TIME-INTEGRATED CROSS-CONTAMINATION AFTER OPENING A VALVE

Premises and conventions

A process vacuum system is described as a network of n chambers. Chamber i has volume V_i and a uniform pressure P_i(t). The following premises are used throughout.

(a) The gas is ideal and all chambers have the same constant temperature T. An amount of gas is expressed by the product of pressure and volume, in Pa m³. Division by k_B T converts it into a number of gas particles.

(b) The passage between chambers i and j has a conductance C_ij = C_ji ≥ 0. The flow from i to j is C_ij (P_i − P_j). A pump on chamber i removes gas at the rate S_i P_i, with pumping speed S_i ≥ 0. All C_ij and S_i are independent of pressure.

(c) The valve opens in a single step at t = 0. From then on all C_ij and S_i are constant in time.

(d) Every chamber is connected to at least one pumped chamber through open passages, or is pumped itself.

(e) Gas loads Q_i(t), such as inlets and outgassing, do not depend on the pressures.

The gas balance of chamber i for t > 0 is then

V_i dP_i/dt = Q_i − S_i P_i − Σ_j C_ij (P_i − P_j),   (1)

where the sum runs over j ≠ i. The coefficients of the pressures are collected in the matrix G with the elements

G_ii = S_i + Σ_j C_ij,   G_ij = −C_ij for i ≠ j.   (2)

With the diagonal matrix V of the volumes, equation (1) becomes

V dP/dt = Q − G P.   (3)

The matrix G contains conductances and pumping speeds, and no volume.

Definition of the excess pressure

Cross-contamination is defined by comparing two histories of the same system. Both have the same gas loads Q_i(t) and the same valve opening. They differ in one respect: at t = 0 the second history has an additional pressure δP_j in chamber j. Let p_i(t) be the pressure in chamber i in the second history minus that in the first. Subtracting the two versions of equation (3) removes Q and leaves

V dp/dt = −G p,   p_j(0) = δP_j,   p_i(0) = 0 for i ≠ j.   (4)

The exposure of chamber i is the time integral of its excess pressure,

X_i = ∫₀^∞ p_i dt,   (5)

with the unit Pa s.

This definition matters when gas loads are present. Suppose that the loads are constant and that the pressures are instead measured from the steady state with the valve open, P* = G⁻¹Q. The deviation P − P* also obeys V dp/dt = −G p, but its initial value P_i(0) − P*_i can differ from zero in every chamber. Its time integral is then a sum of contributions from all chambers, each with its own volume. The comparison of two histories isolates the contribution of chamber j.

Decay of the excess

The integral (5) must be shown to converge. For any real vector x, the definition (2) gives

xᵀG x = Σ_i S_i x_i² + Σ_{i<j} C_ij (x_i − x_j)².   (6)

To see this, expand the second sum. Each passage contributes C_ij to the coefficients of x_i² and x_j², and −2C_ij to that of x_i x_j. These are the contributions of C_ij to the left side.

No term in (6) is negative. If the sum is zero, x takes equal values at both ends of every open passage and is zero in every pumped chamber. By premise (d), x is then zero everywhere. Hence G is positive definite and has an inverse.

Let γ be the smallest value of xᵀG x / xᵀV x for x ≠ 0. This ratio does not change when x is multiplied by a number, so it suffices to consider vectors of unit length. On this closed and bounded set the ratio is continuous and positive, so the minimum exists and γ > 0. Define E = pᵀV p. Equation (4) yields

dE/dt = 2pᵀV dp/dt = −2pᵀG p ≤ −2γE.   (7)

It follows that E(t) ≤ E(0) exp(−2γt). Since V_i p_i² ≤ E, every excess pressure satisfies

|p_i(t)| ≤ √(E(0)/V_i) exp(−γt).   (8)

Each p_i therefore tends to zero, and each integral X_i converges.

The excess pressures are also non-negative for δP_j > 0. Write M = V⁻¹G, so that p(t) = exp(−Mt) p(0). The off-diagonal elements of M are zero or negative. Choose a number κ at least as large as every diagonal element of M. Then κ1 − M has no negative element, where 1 is the unit matrix, and neither has the power series of exp[(κ1 − M)t]. Because κ1 commutes with M,

exp(−Mt) = exp(−κt) exp[(κ1 − M)t],   (9)

and no element of exp(−Mt) is negative.

The exposure theorem

Integrate equation (4) from 0 to a time t:

V [p(t) − p(0)] = −G ∫₀^t p dt′.   (10)

The matrix G could be taken out of the integral because it is constant by premise (c). Multiplication by −G⁻¹ gives the exposure accumulated up to time t,

∫₀^t p dt′ = G⁻¹V [p(0) − p(t)].   (11)

As t → ∞, p(t) vanishes by (8). The initial vector V p(0) has the single non-zero element V_j δP_j, so that

X_i = (G⁻¹)_ij V_j δP_j.   (12)

This is the required result. The element (G⁻¹)_ij has the unit s/m³, and the product V_j δP_j is the excess amount of gas present at opening.

Consequences

Volumes. Neither the volume V_i of the exposed chamber nor that of any other chamber i ≠ j enters (12). The source volume V_j enters through the amount of gas V_j δP_j. At a fixed excess pressure the exposure is proportional to V_j; at a fixed excess amount it is independent of V_j as well. At a fixed excess amount, the volumes affect p_i(t) but leave the area under it unchanged.

Release over time. Let the excess gas enter chamber j as an additional load q_j(t) that ends after a finite time, with no excess at t = 0. Equation (4) then has q_j on its right side. After the load has ended, the excess decays as in (8). Integration over all times gives

X_i = (G⁻¹)_ij ∫₀^∞ q_j dt.   (13)

A burst and a slow release of equal total amount thus give equal exposures, provided that G is constant throughout.

Reciprocity. G is symmetric, and so is its inverse. A given amount of excess gas released in chamber j exposes chamber i as much as the same amount released in chamber i exposes chamber j.

Gas balance. Add all rows of the integrated equation G X = V p(0). Every conductance cancels, since in each column of G where it occurs it appears once with a positive and once with a negative sign. What remains is

Σ_i S_i X_i = V_j δP_j.   (14)

All the excess gas leaves through the pumps, and S_i X_i is the amount removed by pump i.

Delayed opening. The excess δP_j must be the value at the moment of opening. Suppose that it is instead measured a time τ earlier, while chamber j is isolated from the other chambers and connected to its own pump. During the delay V_j dp_j/dt = −S_j p_j, so the excess falls by the factor exp(−S_j τ/V_j). For a receiving chamber i ≠ j the exposure becomes

X_i = (G⁻¹)_ij V_j δP_j exp(−S_j τ/V_j).   (15)

At a fixed amount V_j δP_j this exposure depends on V_j through the exponent. If the valve moves gradually, G depends on time and the integrated balance reads ∫₀^∞ G(t) p dt = V p(0). The matrix can then no longer be taken out of the integral, and the step from (10) to (12) is not available.

Three chambers in a chain

Let chamber 1 be a sputter module, chamber 2 a transfer chamber and chamber 3 a degas module. Write a = C_12 and b = C_23, both positive, and let C_13 = 0. All three chambers are pumped. An excess amount N = V_1 δP_1 is present in the sputter module at opening. The three rows of G X = V p(0) are

(S_1 + a) X_1 − a X_2 = N,
−a X_1 + (S_2 + a + b) X_2 − b X_3 = 0,
−b X_2 + (S_3 + b) X_3 = 0.   (16)

The last row gives X_3 = b X_2/(b + S_3). Insert this into the second row and use b − b²/(b + S_3) = b S_3/(b + S_3). With the effective pumping speed

S_2′ = S_2 + b S_3/(b + S_3),   (17)

the second row becomes (a + S_2′) X_2 = a X_1. The same step in the first row gives

S_1′ = S_1 + a S_2′/(a + S_2′),   X_1 = N/S_1′.   (18)

The exposures of the other two chambers follow as

X_2 = X_1 a/(a + S_2′),   X_3 = X_2 b/(b + S_3).   (19)

Multiplying the factors together gives X_3 = a b N/D, where

D = S_1 [(S_2 + a)(S_3 + b) + b S_3] + a [S_2 (S_3 + b) + b S_3].   (20)

D is the determinant of G, because it is the product of the three coefficients S_3 + b, a + S_2′ and S_1′ obtained by elimination.

The transient of the chain

The pressure curve itself shows how the volumes disappear on integration. The Laplace transform of (4), with transform variable s, is

(sV + G) p̃(s) = V p(0).   (21)

Cramer's rule gives p̃_3(s) = a b V_1 δP_1 / det(sV + G). The numerator contains the product of the two off-diagonal elements −a and −b, which the diagonal matrix sV does not alter.

Let λ_1, λ_2 and λ_3 be the roots of det(G − λV) = 0. They are positive because G and V are positive definite. They are also distinct. To show this, consider a solution of G x = λV x with x_1 = 0. The first row gives x_2 = 0 and the second gives x_3 = 0. A non-zero solution therefore has x_1 ≠ 0, and two solutions for the same λ are proportional to each other. Since G and V are symmetric and V is positive definite, there are three linearly independent solutions in total, which must belong to three different roots.

The determinant is V_1 V_2 V_3 (s + λ_1)(s + λ_2)(s + λ_3). Partial fractions then yield

p_3(t) = δP_1 [a b/(V_2 V_3)] Σ_k exp(−λ_k t) / Π_{l≠k} (λ_l − λ_k).   (22)

The area under this curve is p̃_3(0). At s = 0 the term sV vanishes from the determinant, which becomes D. The result X_3 = a b N/D is recovered, although V_2 and V_3 appear in (22) both explicitly and through the rates λ_k.

Numerical illustration: an argon burst reaching a degas module

Consider a model cluster tool at 293 K. The sputter module has a volume of 0.06 m³, the transfer chamber 0.15 m³ and the degas module 0.04 m³. The passage to the degas module is open. At t = 0 the valve between the sputter module and the transfer chamber opens, with 0.002 Pa of argon left in the sputter module. Argon is the only gas in the model, its inlets are shut, and the other two chambers are initially empty. The reference history then has zero pressure, and p_i is the argon pressure itself.

The assumed argon pumping speeds are S_1 = 0.8 m³/s, S_2 = 0.3 m³/s and S_3 = 0.2 m³/s. The assumed conductances are a = 1.0 m³/s and b = 0.8 m³/s.

The pressure-independent conductances of premise (b) call for molecular flow. No chamber exceeds the initial pressure δP_1: the differences w_i = δP_1 − p_i start at zero or above and obey V dw/dt = −G w + δP_1 S, where S is the vector of the pumping speeds. The source term is non-negative, and by (9) so is its effect on every w_i. For hard spheres with an assumed diameter d = 0.4 nm, the mean free path k_B T/(√2 π d² P) at the initial pressure is 2.85 m. This is more than five times the assumed largest side of the passages, 0.4 m.

The excess amount of gas is

N = V_1 δP_1 = 1.20 × 10⁻⁴ Pa m³.

Equations (17) and (18) give the effective speeds

S_2′ = 0.460 m³/s,
S_1′ = 1.12 m³/s.

The exposures from (18) and (19) are

sputter module: X_1 = 1.08 × 10⁻⁴ Pa s,
transfer chamber: X_2 = 7.37 × 10⁻⁵ Pa s,
degas module: X_3 = 5.90 × 10⁻⁵ Pa s.

By (14), the degas pump removes S_3 X_3/N = 9.83 percent of the burst.

The exposure can be converted into an arrival dose. Kinetic theory gives the arrival rate per unit area at a surface in a gas of pressure P as P/√(2πm k_B T) for a Maxwellian velocity distribution. With the argon mass m = 39.95 amu, the time integral for a surface in the degas module is

X_3/√(2πm k_B T) = 1.44 × 10¹⁴ atoms/cm².

This number counts arrivals, including repeated arrivals of the same atom.

Equation (22) gives the corresponding pressure curve. The argon pressure in the degas module peaks at 1.74 × 10⁻⁴ Pa after 0.116 s. By 0.5 s after opening, 85.4 percent of the exposure X_3 has accumulated, in agreement with (11).

Now let the transfer chamber have a volume of 0.3 m³, with all conductances, pumping speeds and the initial argon burst unchanged. The peak in the degas module falls to 1.14 × 10⁻⁴ Pa and occurs after 0.141 s. Integration of the new curve again gives 5.90 × 10⁻⁵ Pa s. The larger transfer volume lowers the peak pressure and leaves the exposure of the degas module unchanged.

The exposure of the degas module accumulates more slowly with the larger transfer chamber, but both curves approach the same limit X_3, marked by the horizontal line. Plotted is the integral of p_3 from opening to time t for V_2 = 0.15 m³ and V_2 = 0.3 m³. The other two volumes, the conductances, the pumping speeds and the initial argon burst are held at the values given above.

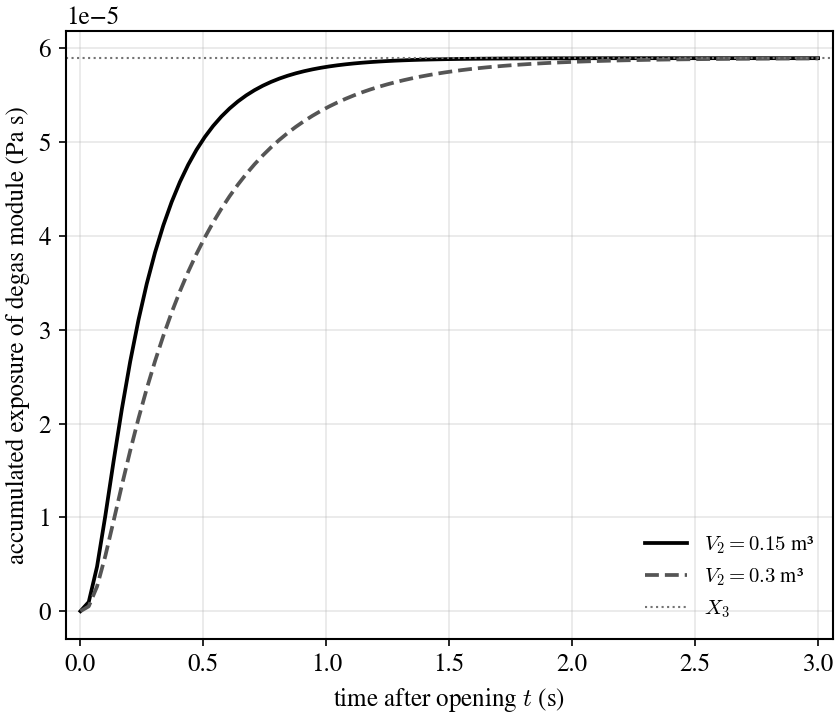

